Let a harmonic mode of frequency $\omega$, initially in its ground state, be pushed by a real force $f(t)=f_0e^{-t^2/2\tau^2}$, so that $H=\omega a^\dagger a-f(t)(a+a^\dagger)$ with $\hbar=1$. The mode remains in a coherent state throughout. Apart from the free rotation at $\omega$, its amplitude is

$$\alpha(t)=i\int_{-\infty}^{t}dt'\,f(t')\,e^{i\omega t'},$$

and $|\alpha(t)|^2$ is the mean number of quanta. Suppose that the pulse length $\tau$ is unknown. Can it be recovered from the response?

After the pulse, the integral gives

$$|\alpha|^2=\left(\frac{f_0}{\omega}\right)^2 2\pi(\omega\tau)^2e^{-(\omega\tau)^2}.$$

The factor $(\omega\tau)^2$ grows with the impulse delivered. The exponential records how well the pushes cancel when the force lasts long enough for the mode to turn through an appreciable part of its cycle. Their product rises and then falls, so two different pulse lengths can leave the same number of quanta. Pulses A and B, with equal $f_0$, are such a pair.

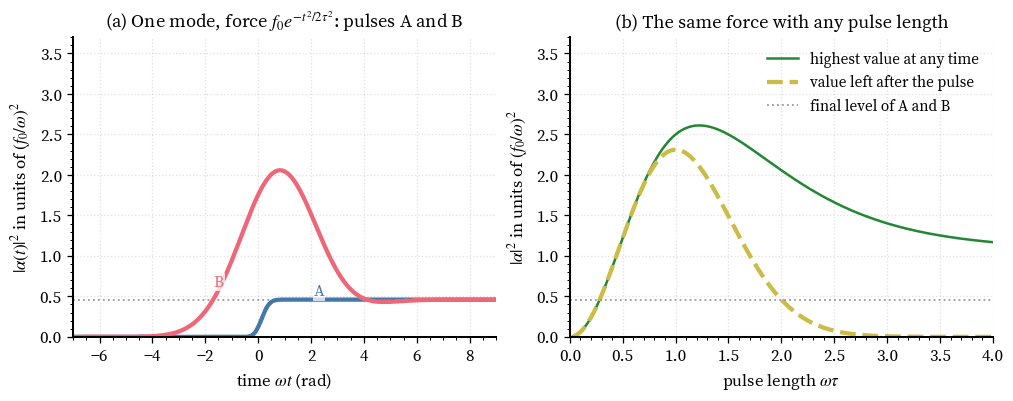

On the right of panel (a), the two curves share one level. The agreement goes deeper than the mean number: for this force the final $\alpha$ is $i$ times a positive number, so equal magnitudes mean equal amplitudes. A and B leave the mode in the same quantum state, up to an overall phase. No later measurement on the mode alone can tell which pulse acted. The information about $\tau$ has to be taken from the curve while the force is still on.

Take B first, and suppose that even $f_0$ is unknown, so that the vertical scale is arbitrary. The ratio

$$R=\frac{\text{highest value}}{\text{final value}}$$

survives, because $f_0$ cancels. Read $R$ for the salmon curve in panel (a), then look in panel (b) for the pulse length at which the green curve stands $R$ times as high as the dashed one. Two trial positions narrow the search. At $\omega\tau=1.5$ the curves give $R\approx2.5/1.5\approx1.7$; at $\omega\tau=2.5$ the dashed curve has sunk to about 0.08 and $R\approx1.67/0.08\approx21$. The value for B lies between them.

This is a sensitive gauge. Over that one unit of $\omega\tau$, $R$ grows by a factor of about 12, or $\ln 12\approx2.5$ on a logarithmic scale. An error of 10% in $R$ therefore moves the inferred $\omega\tau$ by only about $0.1/2.5=0.04$. The sensitivity comes mostly from the denominator: the hump changes slowly with pulse length, while the remainder is being cancelled ever more completely.

With $\omega\tau$ found, the absolute height of either the hump or the final level yields $f_0/\omega$. If $f_0$ is known after all, there is a check: the dashed curve must meet the dotted line at the pulse length just inferred. Its right-hand meeting point does.

Curve A calls for a different reading. It climbs to its plateau without a visible hump, so $R\approx1$. In panel (b) the green and dashed curves lie almost on top of each other up to about $\omega\tau=0.7$, and anywhere in that range would give such a plateau. The ratio supplies an upper bound and no more. A short push has all but faded before the mode has turned far enough for later contributions to oppose earlier ones. Nor can the height of the step settle $\tau$ while $f_0$ is unknown: the dashed curve rises throughout this range, so a weaker force that lasts longer can produce the same step.

To separate the two, one needs $f_0$ or the duration of the rise. With $f_0$ known, the plateau at 0.46 selects the left-hand meeting point in panel (b). Neglecting the exponential gives $\omega\tau\approx\sqrt{0.46/2\pi}=0.27$; restoring it raises the result to 0.28. Compare this with your value for B: the longer pulse lasts about seven times as long, yet leaves exactly the same state behind.